\section*{Skin depth of a dense plasma at any collision frequency}

\subsection*{Claim and conventions}

A uniform plasma fills the half-space $x>0$. A field $E=E_y(x,t)$ of angular frequency $\omega$ is applied at its surface, and the magnetic field is $B=B_z(x,t)$. I work in SI units. Electrons of density $n_e$, charge $-e$ and mass $m$ carry the current density $J=-n_e e v$, the ions stay at rest, and electrons lose momentum at a constant rate $\nu$. I write
\begin{equation}
\omega_p^2=\frac{n_e e^2}{\varepsilon_0 m},\qquad
\lambda=\frac{c}{\omega_p},\qquad
\lambda^2=\frac{m}{\mu_0 n_e e^2},\qquad
\chi=\arctan\frac{\nu}{\omega},
\end{equation}
so that $0\le\chi<\pi/2$. The skin depth $\delta$ is the distance over which the amplitude of $E$ falls by a factor $1/\mathrm{e}$, where $\mathrm{e}$ is the base of natural logarithms. I want to show that, for $\omega_p^2\gg\omega\sqrt{\omega^2+\nu^2}$,
\begin{equation}
\boxed{\;\delta=\frac{c}{\omega_p}\,
\frac{\left(1+\nu^2/\omega^2\right)^{1/4}}{\cos\left(\tfrac12\arctan(\nu/\omega)\right)}\;}
\end{equation}

Three linear equations describe the plasma. They are Faraday's law, Amp\`ere's law with the displacement current, and the cold electron momentum balance without the magnetic force:
\begin{equation}
\frac{\partial E}{\partial x}=-\frac{\partial B}{\partial t},\qquad
-\frac{\partial B}{\partial x}=\mu_0 J+\frac{1}{c^2}\frac{\partial E}{\partial t},\qquad
E=\mu_0\lambda^2\left(\frac{\partial J}{\partial t}+\nu J\right).
\end{equation}
The last one is $m\,\partial v/\partial t=-eE-m\nu v$ rewritten with $J=-n_e e v$. It is local: the current at $x$ responds to the field at the same $x$.

\subsection*{Route 1: complex wave equation}

I take every quantity as the real part of a complex amplitude times $\exp(+i\omega t)$. The momentum balance then gives the conductivity
\begin{equation}
\sigma=\frac{J}{E}=\frac{1}{\mu_0\lambda^2(\nu+i\omega)} .
\end{equation}
I differentiate Faraday's law in $x$ and insert Amp\`ere's law:
\begin{equation}
\frac{d^2E}{dx^2}=\kappa^2E,\qquad
\kappa^2=i\omega\mu_0\sigma-\frac{\omega^2}{c^2}
=\frac{1}{\lambda^2}\,\frac{1}{1-i\nu/\omega}-\frac{\omega^2}{c^2}.
\end{equation}
The last term comes from the displacement current. Its magnitude relative to the term before it is
\begin{equation}
q=\frac{\omega\sqrt{\omega^2+\nu^2}}{\omega_p^2},
\end{equation}
and $q\ll1$ is the stated condition, so I drop it. What remains is
\begin{equation}
\kappa^2=\frac{1}{\lambda^2\,(1-i\nu/\omega)} .
\end{equation}

Now I need the square root. In polar form $1-i\nu/\omega=(1+\nu^2/\omega^2)^{1/2}\exp(-i\chi)$, hence
\begin{equation}
\kappa=\frac{1}{\lambda}\left(1+\frac{\nu^2}{\omega^2}\right)^{-1/4}
\left(\cos\frac{\chi}{2}+i\sin\frac{\chi}{2}\right).
\end{equation}
The other root is $-\kappa$. Since $\chi/2<\pi/4$, the root written here has a positive real part, and $E\propto\exp(-\kappa x)$ is the solution that decays into the plasma. Its amplitude falls as $\exp(-x\,\mathrm{Re}\,\kappa)$, so $\delta=1/\mathrm{Re}\,\kappa$, which is the boxed formula.

I can also bound the cost of dropping the displacement current. To first order it shifts $\kappa$ by an amount of magnitude $q|\kappa|/2$. Because $\cos(\chi/2)>1/\sqrt2$, the real part of $\kappa$ exceeds $|\kappa|/\sqrt2$. The relative shift of $\delta$ is therefore below $q/\sqrt2$ to first order, whatever the ratio $\nu/\omega$.

\subsection*{Route 2: two energy balances with real fields}

Here I use no complex amplitudes and no wave equation. The momentum balance compares the two currents directly. Squaring it and averaging over a period, written $\langle\cdot\rangle$, removes the cross term, because $\langle J\,\partial_tJ\rangle=0$ for a periodic current:
\begin{equation}
\langle E^2\rangle=\mu_0^2\lambda^4(\omega^2+\nu^2)\langle J^2\rangle .
\end{equation}
The root-mean-square displacement current is thus $q$ times that of $J$, and with $q\ll1$ I use Amp\`ere's law as $-\partial_xB=\mu_0J$.

\paragraph{The balances.} The mean magnetic and electron kinetic energy densities are
\begin{equation}
w_B=\frac{\langle B^2\rangle}{2\mu_0},\qquad
w_K=\frac{n_e m\langle v^2\rangle}{2}=\frac{\mu_0\lambda^2\langle J^2\rangle}{2}.
\end{equation}
First I multiply Amp\`ere's law by $E$, use Faraday's law and average. The term $\langle B\,\partial_tB\rangle$ vanishes, and $\langle EJ\rangle=\mu_0\lambda^2\nu\langle J^2\rangle$, so
\begin{equation}
\frac{1}{\mu_0}\frac{d}{dx}\langle EB\rangle=-2\nu w_K .
\end{equation}
This says that the energy flux feeds the friction loss. Next I multiply Amp\`ere's law by $\partial_tE$ instead:
\begin{equation}
\frac{\partial}{\partial x}\left(B\frac{\partial E}{\partial t}\right)
=-\mu_0J\frac{\partial E}{\partial t}-B\frac{\partial^2B}{\partial t^2}.
\end{equation}
Averaging allows me to move time derivatives from one factor to the other with a change of sign. The right side becomes $\mu_0\langle E\,\partial_tJ\rangle+\langle(\partial_tB)^2\rangle$. With the momentum balance and harmonic time dependence this gives
\begin{equation}
\frac{1}{\mu_0}\frac{d}{dx}\left\langle B\frac{\partial E}{\partial t}\right\rangle
=2\omega^2\,(w_B+w_K).
\end{equation}

\paragraph{The shape of the field.} The second balance also fixes how the field can depend on $x$. Take two solutions that vanish at large $x$ and agree in $E$ at the surface. Their difference has $\partial_tE=0$ at $x=0$, so integrating the balance over $x>0$ gives zero total energy for it, and the two solutions coincide. The surface amplitude and phase therefore determine the decaying solution.

A decaying solution shifted along $x$ is again a decaying solution, since the plasma is uniform. It must equal the original one multiplied by a constant and delayed in time. Successive shifts multiply the constants and add the phase delays, so by continuity
\begin{equation}
E=A\cos\theta,\qquad A=E_0\exp(-ax),\qquad \theta=\omega t-bx,\qquad a>0 .
\end{equation}
Faraday's law then gives $B=(A/\omega)(a\sin\theta+b\cos\theta)$. The averages I need are
\begin{equation}
\langle EB\rangle=\frac{bA^2}{2\omega},\qquad
\left\langle B\frac{\partial E}{\partial t}\right\rangle=-\frac{aA^2}{2},\qquad
\langle B^2\rangle=\frac{(a^2+b^2)A^2}{2\omega^2},
\end{equation}
\begin{equation}
\langle J^2\rangle=\frac{A^2}{2\mu_0^2\lambda^4(\omega^2+\nu^2)} .
\end{equation}

\paragraph{Solving for the decay.} Since $A^2\propto\exp(-2ax)$, each $x$ derivative brings a factor $-2a$. The friction balance becomes
\begin{equation}
2ab=\frac{1}{\lambda^2}\frac{\omega\nu}{\omega^2+\nu^2}
=\frac{\sin\chi\cos\chi}{\lambda^2},
\end{equation}
and the stored-energy balance becomes
\begin{equation}
a^2=\frac{a^2+b^2}{2}+\frac{1}{2\lambda^2}\frac{\omega^2}{\omega^2+\nu^2}
\quad\Longrightarrow\quad
a^2-b^2=\frac{\cos^2\chi}{\lambda^2}.
\end{equation}
I square both results and add them. The left side is $(a^2+b^2)^2$ and the right side is $\cos^2\chi/\lambda^4$, so $a^2+b^2=\cos\chi/\lambda^2$. Adding $a^2-b^2$ and halving gives
\begin{equation}
a^2=\frac{\cos\chi\,(1+\cos\chi)}{2\lambda^2}
=\frac{\cos\chi\,\cos^2(\chi/2)}{\lambda^2}.
\end{equation}
With $\cos\chi=(1+\nu^2/\omega^2)^{-1/2}$ and $a>0$, the depth $\delta=1/a$ is again the boxed formula. The same equations give $b/a=\tan(\chi/2)$, which is the phase delay in radians accumulated over one skin depth.

\subsection*{How the two limits join}

With $s=\sqrt{1+\nu^2/\omega^2}=1/\cos\chi$, the result reads
\begin{equation}
\delta=\lambda s\sqrt{\frac{2}{1+s}} .
\end{equation}
The derivative of $s^2/(1+s)$ is $s(s+2)/(1+s)^2>0$. At fixed $n_e$ and $\omega$, $\delta$ therefore rises steadily with $\nu$. For $\nu\ll\omega$,
\begin{equation}
\delta\simeq\frac{c}{\omega_p}\left(1+\frac{3\nu^2}{8\omega^2}\right),
\end{equation}
which starts from $c/\omega_p$ with no linear term. For $\nu\gg\omega$, while $q\ll1$ still holds,
\begin{equation}
\delta\to\delta_r=\frac{c}{\omega_p}\sqrt{\frac{2\nu}{\omega}}
=\sqrt{\frac{2}{\omega\mu_0\sigma_0}},\qquad
\sigma_0=\frac{n_e e^2}{m\nu},
\end{equation}
the resistive skin depth.

\subsection*{Numbers for a model chlorine etcher}

I take an inductive discharge in chlorine at 13.56 MHz and 1 Pa, with electron density $n_e=10^{17}\ \mathrm{m^{-3}}$. For the collisions I assume $\nu$ proportional to pressure, with an assumed coefficient of 0.015 ns$^{-1}$\,Pa$^{-1}$. The depths below belong to this model.

The frequencies are $\omega=0.0852$ ns$^{-1}$, $\omega_p=17.8$ ns$^{-1}$ and $\nu=0.0150$ ns$^{-1}$. They give $c/\omega_p=16.8$ mm and $\delta=17.0$ mm. The friction loss varies as $\exp(-2x/\delta)$, so the mean depth at which power is deposited is $\delta/2=8.50$ mm. The phase delay over one skin depth is 5.0 degrees.

The condition is met, with $q$ equal to 23 parts per million. Keeping the displacement current in $\kappa^2$ lengthens $\delta$ by 12 parts per million, below the bound $q/\sqrt2$.

To follow the passage between the limits, I raise the pressure in the model and hold $n_e$ fixed:

\begin{center}
\begin{tabular}{cccc}
\hline
pressure (Pa) & $\nu/\omega$ & $\delta$ (mm) & $\delta_r$ (mm)\\
\hline
1 & 0.176 & 17.0 & 9.97\\
10 & 1.76 & 27.7 & 31.5\\
100 & 17.6 & 97.1 & 99.7\\
\hline
\end{tabular}
\end{center}

In the first row $\delta$ lies closer to $c/\omega_p$ than to $\delta_r$; in the last row it lies closer to $\delta_r$.

The skin depth $\delta$ is plotted against pressure on logarithmic axes, together with its limits $c/\omega_p$ and $\delta_r$, for 13.56 MHz, $n_e=10^{17}\ \mathrm{m^{-3}}$ and $\nu$ proportional to pressure with the coefficient 0.015 ns$^{-1}$\,Pa$^{-1}$. It leaves the level $c/\omega_p$ gradually and approaches $\delta_r$ from below at high pressure. The two limits cross at $\nu=\omega/2$, here at 2.8 Pa, where $\delta$ lies slightly above both.

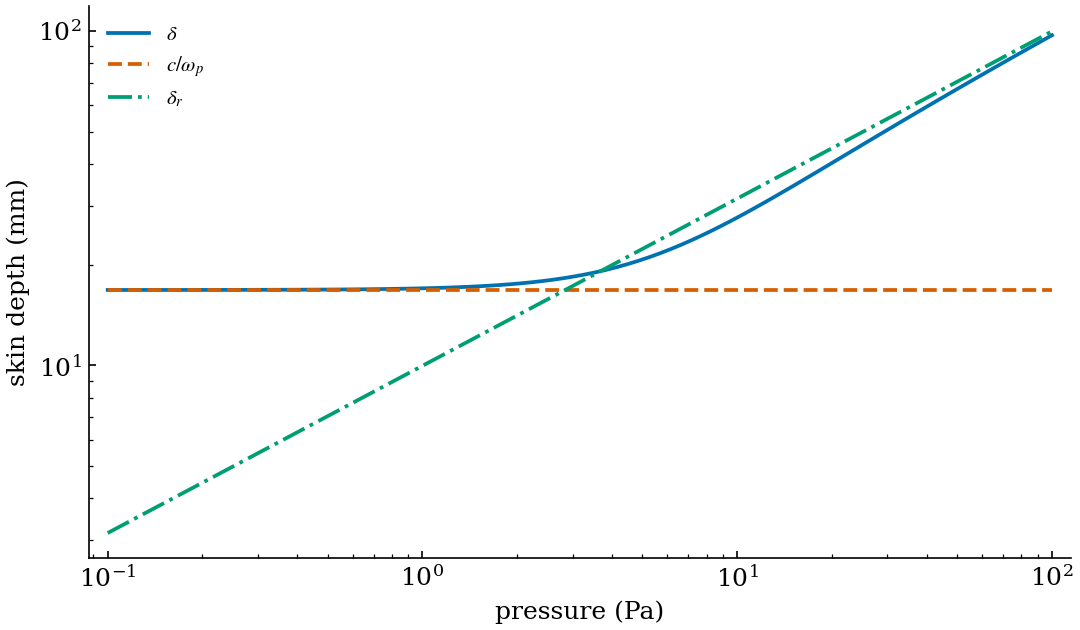

\subsection*{What each route assumes}

\paragraph{Both routes.} The plasma is a uniform half-space with a plane, transverse field at a single frequency. The ions are immobile. The electron response is linear, cold and local, with constant $\nu$: the momentum balance contains no pressure force, and the magnetic force is left out. Both routes require $q\ll1$ and a field that vanishes deep in the plasma.

\paragraph{Route 1.} I represent the fields by complex amplitudes and the plasma by a complex conductivity. The decay follows from a second-order equation and the choice of the root with positive real part. The displacement current enters the equation and is dropped at the end, which supplies the bound on the error.

\paragraph{Route 2.} I use real periodic fields and drop the displacement current at the start, after comparing root-mean-square currents. The exponential shape follows from uniformity, continuity in $x$ and the uniqueness of the decaying solution. The decay then follows from the friction and stored-energy balances together. At $\nu=0$ the friction balance gives $b=0$, and the stored-energy balance gives $a=\omega_p/c$, so the collisionless case needs no separate treatment.